# Görling's stationary principle and the adiabatic connection for excited states

## 1. Conventions and premises

I use Hartree atomic units and consider $N$ non-relativistic electrons with antisymmetric wavefunctions. The kinetic energy, the repulsion, and the energy in a real spin-independent potential $u$ are

$$T=-\frac12\sum_i\nabla_i^2,\qquad W=\sum_{i<j}\frac1{|\mathbf r_i-\mathbf r_j|},\qquad \hat u=\sum_i u(\mathbf r_i).$$

I write $K_\lambda=T+\lambda W$, with coupling $0\le\lambda\le1$. The density $n_\Psi$ is defined by $\langle\Psi|\hat u|\Psi\rangle=\int u\,n_\Psi\,d^3r$ for all bounded $u$. It integrates to $N\langle\Psi|\Psi\rangle$, so prescribing a density $n$ with $\int n\,d^3r=N$ also fixes the norm.

Let $\mathcal V$ be the real vector space of potentials with $\int u^2n\,d^3r<\infty$. It contains the constants. If $\Psi$ has density $n$ and $u\in\mathcal V$, each term $u(\mathbf r_i)\Psi$ has squared norm $N^{-1}\int u^2n\,d^3r$, so $\hat u\Psi$ is square integrable.

A change $\Psi\to\Psi+\epsilon\chi$, with real $\epsilon$ and square-integrable $\chi$, changes the density to first order by $\epsilon\,\delta n$, where

$$\int u\,\delta n\,d^3r=2\,\mathrm{Re}\langle\chi|\hat u\Psi\rangle .\tag{1}$$

I call $\chi$ a *tangent* if $\delta n=0$, that is, if (1) vanishes for every $u\in\mathcal V$. I call $\Psi$ *stationary at fixed density* if $n_\Psi=n$ and

$$2\,\mathrm{Re}\langle\chi|K_\lambda\Psi\rangle=0\quad\text{for every tangent }\chi .\tag{2}$$

The left side is the first variation of $\langle K_\lambda\rangle$. The definition admits saddle points as well as minima.

I work under three premises.

- **P1, regularity.** $K_\lambda\Psi$ is square integrable, and the real subspace $M=\{\hat u\Psi:u\in\mathcal V\}$ is closed in the Hilbert space.
- **P2, no empty regions.** For almost every set of electron positions, at least one spin component of $\Psi$ is nonzero.
- **P3, a branch.** There is a family $\Psi_\nu^\lambda$, $0\le\lambda\le1$, of stationary states that share the density $n$ and obey P1 and P2. It is continuously differentiable in $\lambda$, in a norm in which $\langle T\rangle$, $\langle W\rangle$ and the constrained quantities are continuous. The label $\nu$ names the family, whose existence I assume.

## 2. Stationary states are eigenstates

I regard the Hilbert space as a real one, with inner product $\mathrm{Re}\langle\chi|\phi\rangle$. By (1), the tangents are the vectors orthogonal to $M$, so they form $M^\perp$. Condition (2) says that $K_\lambda\Psi$ is orthogonal to all of them:

$$K_\lambda\Psi\in(M^\perp)^\perp .$$

By the projection theorem, $(M^\perp)^\perp$ is the closure of $M$, and by P1 this is $M$ itself. Hence there is a $u\in\mathcal V$ with $K_\lambda\Psi=-\hat u\Psi$. I split off a constant by writing $u=v_\lambda-E_\lambda/N$, which amounts to choosing the zero of the potential. Then

$$\boxed{(T+\lambda W+\hat v_\lambda)\,\Psi=E_\lambda\Psi .}\tag{3}$$

The subscript on $E_\lambda$ denotes the coupling, not a level number. Equation (3) is also the condition that

$$\langle\Psi|K_\lambda|\Psi\rangle+\int v_\lambda\,(n_\Psi-n)\,d^3r-E_\lambda\big(\langle\Psi|\Psi\rangle-1\big)$$

be stationary under unrestricted variations. This identifies $v_\lambda(\mathbf r)$ as the Lagrange multiplier of the density constraint.

**The converse.** Suppose that $\Psi$ has density $n$ and satisfies (3) with $v_\lambda\in\mathcal V$. For any $\chi$, equations (3) and (1) give

$$2\,\mathrm{Re}\langle\chi|K_\lambda\Psi\rangle=-\int\Big(v_\lambda-\frac{E_\lambda}{N}\Big)\,\delta n\,d^3r .\tag{4}$$

The right side vanishes for a tangent, so $\Psi$ is stationary. The position of $E_\lambda$ in the spectrum has not entered, so the argument covers ground and excited states alike. The equivalence of (2) and (3) is Görling's stationary principle.

**Uniqueness of the multiplier.** Suppose that two potentials $u$ both satisfy $K_\lambda\Psi=-\hat u\Psi$, and let $d$ be their difference. Then $\hat d\,\Psi=0$, and P2 gives $\sum_i d(\mathbf r_i)=0$ almost everywhere. Varying $\mathbf r_1$ with the other positions fixed shows that $d$ is constant, and the vanishing sum makes that constant zero. A stationary state therefore determines $v_\lambda$ up to the constant that I moved into $E_\lambda$.

This argument starts from the state, not from its density. Section 7 exhibits two stationary states with the same density, so my functionals carry the label $\nu$ as well as $n$.

## 3. The generalised adiabatic connection

Along a branch I define

$$F^\lambda[n,\nu]=\langle\Psi_\nu^\lambda|T+\lambda W|\Psi_\nu^\lambda\rangle,\qquad U_\nu(\lambda)=\langle\Psi_\nu^\lambda|W|\Psi_\nu^\lambda\rangle .$$

The non-interacting end, $\Phi_\nu=\Psi_\nu^0$, is the Kohn–Sham state of the branch. Its kinetic energy and the Hartree-exchange-correlation energy are defined by

$$T_s[n,\nu]=F^0[n,\nu],\qquad E_{\rm Hxc}[n,\nu]=F^1[n,\nu]-F^0[n,\nu].\tag{5}$$

Let $\Psi_\nu^1$ be the eigenstate of interest of $T+W+\hat v$, with external potential $v\in\mathcal V$. By uniqueness I may take $v_1=v$. The expectation value of (3) at $\lambda=1$ then gives the energy of that state:

$$E_1=T_s[n,\nu]+\int v\,n\,d^3r+E_{\rm Hxc}[n,\nu].$$

Now I differentiate $F^\lambda$, as P3 allows. The operator depends on $\lambda$ explicitly and the state implicitly, so

$$\frac{dF^\lambda}{d\lambda}=\langle\Psi_\nu^\lambda|W|\Psi_\nu^\lambda\rangle+2\,\mathrm{Re}\langle\partial_\lambda\Psi_\nu^\lambda|K_\lambda\Psi_\nu^\lambda\rangle .$$

The density does not change along the branch, so $\partial_\lambda\Psi_\nu^\lambda$ is a tangent. The last term therefore vanishes by (2), leaving $dF^\lambda/d\lambda=U_\nu(\lambda)$. By P3 this derivative is continuous. Integrating it from 0 to 1 and using (5), I obtain

$$\boxed{E_{\rm Hxc}[n,\nu]=\int_0^1\langle\Psi_\nu^\lambda|W|\Psi_\nu^\lambda\rangle\,d\lambda .}\tag{6}$$

No ordering of energies was used, so (6) holds through a level crossing as long as I follow the differentiable branch. If the branch is given as a differentiable curve $(\lambda(t),\Psi(t))$, the same step gives $dF/dt=U\,d\lambda/dt$. Equation (6) then holds as a line integral along the curve, whether or not $\lambda(t)$ is monotonic.

## 4. The Kohn–Sham end

At $\lambda=0$ the operator in (3) is $H_s=T+\hat v_s$, with $v_s=v_0$, a sum of one-electron operators. I add the premise that the equation

$$\Big(-\frac12\nabla^2+v_s\Big)\varphi_a=\varepsilon_a\varphi_a$$

has a complete set of square-integrable spin orbitals. Their Slater determinants form an eigenbasis of $H_s$, with sums of orbital energies as eigenvalues. Hence $\Phi_\nu$ is a combination of determinants whose orbital energies add up to $E_0$. If that level is non-degenerate, $\Phi_\nu$ is a single determinant, whose occupied orbitals need not be the lowest.

To relate $v_s$ to $E_{\rm Hxc}$, I assume that the branch extends differentiably to neighbouring densities $n+\epsilon\,\delta n$ with $\int\delta n\,d^3r=0$. I take $\chi$ in (4) to be the derivative of the state with respect to $\epsilon$. The left side is then $dF^\lambda/d\epsilon$, and the constant $E_\lambda/N$ drops out on the right. Up to additive constants,

$$\frac{\delta F^\lambda}{\delta n(\mathbf r)}=-v_\lambda(\mathbf r),\qquad v_s(\mathbf r)=v(\mathbf r)+\frac{\delta E_{\rm Hxc}[n,\nu]}{\delta n(\mathbf r)} .\tag{7}$$

The second relation is the difference of the first at $\lambda=1$ and $\lambda=0$. The first, at $\lambda=1$, says that the density of the excited state makes $F^1[n,\nu]+\int v\,n\,d^3r$ stationary at fixed electron number.

## 5. The leading term

I separate the value of the integrand at $\lambda=0$:

$$E_{\rm Hxc}=E_{\rm Hx}+E_c,\qquad E_{\rm Hx}[n,\nu]=\langle\Phi_\nu|W|\Phi_\nu\rangle,\qquad E_c=\int_0^1\big[U_\nu(\lambda)-U_\nu(0)\big]\,d\lambda .$$

Since $dF^\lambda/d\lambda=U_\nu$, I have $F^\lambda-F^0=\lambda E_{\rm Hx}+o(\lambda)$, so $E_{\rm Hx}$ is the first-order term in the coupling.

Uniform scaling turns this into a statement at full coupling. For $\gamma\ge1$, I set

$$\Psi_\gamma(\mathbf r_1,\dots,\mathbf r_N)=\gamma^{3N/2}\Psi(\gamma\mathbf r_1,\dots,\gamma\mathbf r_N),$$

which has density $n_\gamma(\mathbf r)=\gamma^3n(\gamma\mathbf r)$. The chain rule gives $T\Psi_\gamma=\gamma^2(T\Psi)_\gamma$, and the homogeneity of the repulsion gives $W\Psi_\gamma=\gamma(W\Psi)_\gamma$. If $\Psi$ solves (3) at coupling $\mu$, then $\Psi_\gamma$ solves it at coupling $\gamma\mu$ with the potential $\gamma^2v_\mu(\gamma\mathbf r)$.

By the converse in Section 2, the scaled copies of $\Psi_\nu^{\lambda/\gamma}$ form a branch for $n_\gamma$, which I again label $\nu$. Its repulsion energy is $\gamma\,U_\nu(\lambda/\gamma)$. By P3, $U_\nu$ is continuously differentiable, so I may expand it in (6). With a prime for $d/d\lambda$, as $\gamma\to\infty$,

$$\boxed{E_{\rm Hxc}[n_\gamma,\nu]=\gamma\int_0^1U_\nu(\lambda/\gamma)\,d\lambda=\gamma\,\langle\Phi_\nu|W|\Phi_\nu\rangle+\frac12U_\nu'(0)+o(1).}\tag{8}$$

To find the slope, I assume that (3) can be differentiated at $\lambda=0$, with $v'\in\mathcal V$:

$$(H_s-E_0)\,\Psi'=-(W+\hat v'-E')\,\Phi_\nu .$$

I project this on an orthonormal eigenbasis $\Phi_k$ of $H_s$ that contains $\Phi_\nu$ and has energies $\mathcal E_k$. Projection on $\Phi_\nu$ gives $E'=\langle\Phi_\nu|W+\hat v'|\Phi_\nu\rangle$. For the other states of the same level the left side also vanishes, so

$$\langle\Phi_k|W+\hat v'|\Phi_\nu\rangle=0\qquad(\mathcal E_k=E_0,\ \Phi_k\ne\Phi_\nu).\tag{9}$$

A combination of degenerate determinants has to meet this condition to start a branch. For the remaining states,

$$\langle\Phi_k|\Psi'\rangle=\frac{\langle\Phi_k|W+\hat v'|\Phi_\nu\rangle}{E_0-\mathcal E_k}.$$

The slope is $U_\nu'(0)=2\,\mathrm{Re}\langle\Psi'|W\Phi_\nu\rangle$. Because $\Psi'$ is a tangent, adding $\hat v'-E'$ to $W$ leaves this expression unchanged. I then insert the eigenbasis, in which the terms of the level $E_0$ vanish, and get

$$U_\nu'(0)=2\sum_{\mathcal E_k\ne E_0}\frac{|\langle\Phi_k|W+\hat v'|\Phi_\nu\rangle|^2}{E_0-\mathcal E_k}.\tag{10}$$

If $\Phi_\nu$ is a ground state of $H_s$, every denominator is negative and the slope cannot be positive. For an excited $\Phi_\nu$, the lower levels enter with positive denominators, and that sign argument does not apply.

## 6. Fixing moments of the density

The arguments of Sections 2, 3 and 5 carry over when $\mathcal V$ is replaced by a subspace that contains the constants and is mapped into itself by scaling. The prescribed quantities are then the integrals $\int u\,n_\Psi\,d^3r$ for $u$ in the subspace. Tangents are still defined by the vanishing of (1), and the multiplier lies in the subspace. If the subspace has finite dimension, so has $M$, which is then closed as P1 requires.

For the illustration I take two electrons and the span of $1$ and $r^2$. The constraints are the norm and the second moment

$$Q=\langle r_1^2+r_2^2\rangle ,$$

and the multiplier is $v_\lambda=\frac12\omega_\lambda^2r^2$. Every point of the branch is then a Hooke atom: two electrons with Coulomb repulsion in a harmonic trap. The values of $T_s$ and $E_{\rm Hxc}$ below belong to this connection at fixed $Q$.

## 7. Illustration: a breathing state of the Hooke atom

**Separation.** With $\mathbf X=(\mathbf r_1+\mathbf r_2)/\sqrt2$ and $\mathbf x=(\mathbf r_1-\mathbf r_2)/\sqrt2$, I have $r_1^2+r_2^2=X^2+x^2$ and $W=1/(\sqrt2\,x)$, so (3) separates. I put the centre-of-mass oscillator in its ground state, with energy $\frac32\omega_\lambda$ and $\langle X^2\rangle=3/(2\omega_\lambda)$. I take the relative motion in an s state, which is even under exchange and so belongs to a spin singlet.

In the variable $y=\sqrt{\omega_\lambda}\,x$, the reduced radial function $f$, with $f(0)=0$, obeys

$$-\frac12f''+\Big(\frac{y^2}{2}+\frac gy\Big)f=e\,f,\qquad g=\frac{\lambda}{\sqrt{2\omega_\lambda}},\tag{11}$$

where the primes now mean $d/dy$. The total energy is $E_\lambda=\omega_\lambda(\frac32+e)$. My breathing branch is the solution with one radial node. Its eigenvalue is simple, and $1/y$ is relatively bounded with respect to the oscillator Hamiltonian, so the solution is smooth in $g$ by analytic perturbation theory.

Writing $s(g)=\langle y^2\rangle$ and $w(g)=\langle1/y\rangle$, I get the branch at fixed $Q$ as a curve in $g$:

$$\omega_\lambda=\frac{\frac32+s(g)}{Q},\qquad \lambda=g\sqrt{2\omega_\lambda},\qquad U=\sqrt{\frac{\omega_\lambda}{2}}\;w(g).\tag{12}$$

**The interacting end.** I substitute

$$f=y\,e^{-y^2/2}\Big[1+gy+\frac{g^2-3}{3}\,y^2+\frac{g(g^2-9)}{18}\,y^3\Big]$$

into (11) with eigenvalue $9/2$. The left side minus the right side is $y^3\exp(-y^2/2)\,(g^4-15g^2+18)/18$, which vanishes for $g^2=g_1^2=(15-3\sqrt{17})/2$. Since $g_1^2<3$, the coefficients in the bracket have the signs $+,+,-,-$. By Descartes' rule of signs there is one positive node, so this is the breathing state.

I therefore take as the assumed trap frequency of the model $\omega_1=1/(2g_1^2)=(5+\sqrt{17})/24$, which is 0.38013. The energy $E_1=6\omega_1$ is 2.28078 hartree. Quadrature with this $f$ gives $s$ = 4.0368 and $w$ = 0.80776, so $Q$ = 14.5656 bohr². Removing the trap energy leaves $F^1=E_1-\frac12\omega_1^2Q$, which is 1.22843 hartree.

**The non-interacting end.** At $g=0$ the one-node solution is $f\propto y\,(\frac32-y^2)\exp(-y^2/2)$, with eigenvalue $7/2$. Gaussian integrals give $s=7/2$ and $w=5/(3\sqrt\pi)$. Equation (12) and the virial theorem of the oscillator then yield

$$\omega_0=\frac5Q,\qquad T_s=\frac52\,\omega_0,\qquad E_{\rm Hx}=\frac53\sqrt{\frac{\omega_0}{2\pi}} .$$

Thus $T_s$ = 0.858189 hartree, and the definition (5) gives $E_{\rm Hxc}$ = 0.370238 hartree from the two ends.

**The path.** I diagonalise (11) in the orthonormal functions proportional to $y\,L_k^{(2)}(y/b)\exp(-y/2b)$, where $L_k^{(2)}$ is an associated Laguerre polynomial, $k=0,\dots,19$, and the assumed scale is $b$ = 0.1. The second eigenvector supplies $s$ and $w$, and (12) gives the table.

| $g/g_1$ | $\lambda$ | $\omega_\lambda$ | $U$ (hartree) |
|---|---|---|---|
| 0 | 0 | 0.34328 | 0.389565 |
| 1/6 | 0.15980 | 0.34945 | 0.383206 |
| 1/3 | 0.32240 | 0.35561 | 0.376772 |
| 1/2 | 0.48778 | 0.36177 | 0.370373 |
| 2/3 | 0.65587 | 0.36792 | 0.364097 |
| 5/6 | 0.82663 | 0.37404 | 0.358008 |
| 1 | 1.00000 | 0.38013 | 0.352153 |

The trap stiffens as the repulsion is switched on, which keeps $Q$ fixed. Integrating the polynomial of degree six in $\lambda$ through these points gives $\int_0^1U\,d\lambda$ = 0.370238 hartree, in agreement with the value from the two ends, as (6) requires.

Equation (6) makes $E_{\rm Hxc}$ the mean of $U$ over the coupling, so I plot the tabulated values and their polynomial against $\lambda$ for the breathing branch at fixed $Q$ = 14.5656 bohr². The curve starts at the leading term $E_{\rm Hx}$ and falls through the level $E_{\rm Hxc}$ found from the two ends, enclosing equal areas above and below it. It stays close to the straight line $U(0)+\lambda U'(0)$ and bends slightly above it toward full coupling.

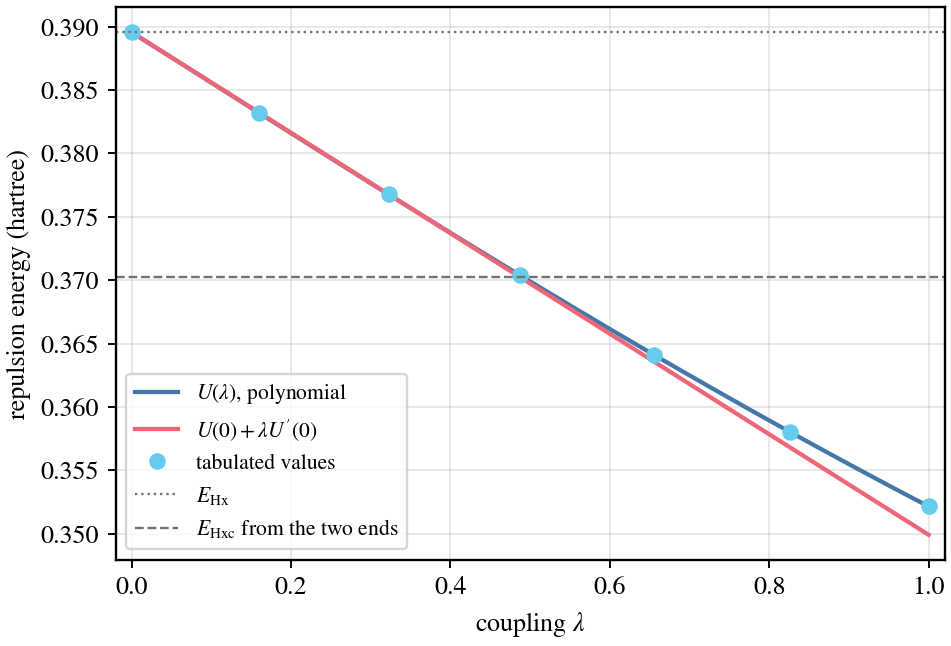

The leading term, 0.38957 hartree, exceeds $E_{\rm Hxc}$ by 5.2 percent, and $E_c$ = −0.01933 hartree. The polynomial has the initial slope $U'(0)$ = −0.0396 hartree. The two explicit terms of (8), taken at $\gamma=1$, then add up to 0.3697 hartree.

**What the constraint leaves free.** From $r_{1,2}^2=\frac12(X^2+x^2)\pm\mathbf X\cdot\mathbf x$ and an average over angles,

$$\langle r_1^4+r_2^4\rangle=\frac{1}{\omega_\lambda^2}\Big(\frac{15}{8}+\frac12\langle y^4\rangle+\frac52\,s\Big).$$

This is 169.72 bohr⁴ at $\lambda=0$ and 169.36 bohr⁴ at $\lambda=1$. The connection at fixed $Q$ is therefore distinct from the one at fixed pointwise density.

**The need for the branch label.** Exchanging $\mathbf X$ and $\mathbf x$ in $\Phi_\nu$ gives a singlet $\tilde\Phi$ in which the centre of mass breathes and the relative motion is in its ground state. The exchange is the map $\mathbf r_2\to-\mathbf r_2$, which leaves the spherical density unchanged at every point. Both states are eigenstates of the same $H_s$ with the same energy, so by Section 2 both are stationary at the same pointwise density, and they have the same $T_s$.

In the connection at fixed $Q$, where $\hat v'\propto X^2+x^2$, the pair satisfies (9), because each term of $W+\hat v'$ acts on one of $\mathbf X$ and $\mathbf x$, while the two states are orthogonal in each. The relative ground state has $w=2/\sqrt\pi$, so $\langle\tilde\Phi|W|\tilde\Phi\rangle=\frac65\langle\Phi_\nu|W|\Phi_\nu\rangle$. The two states thus share one density, but the leading term at fixed $Q$ is 0.46748 hartree for centre-of-mass breathing and 0.38957 hartree for relative breathing.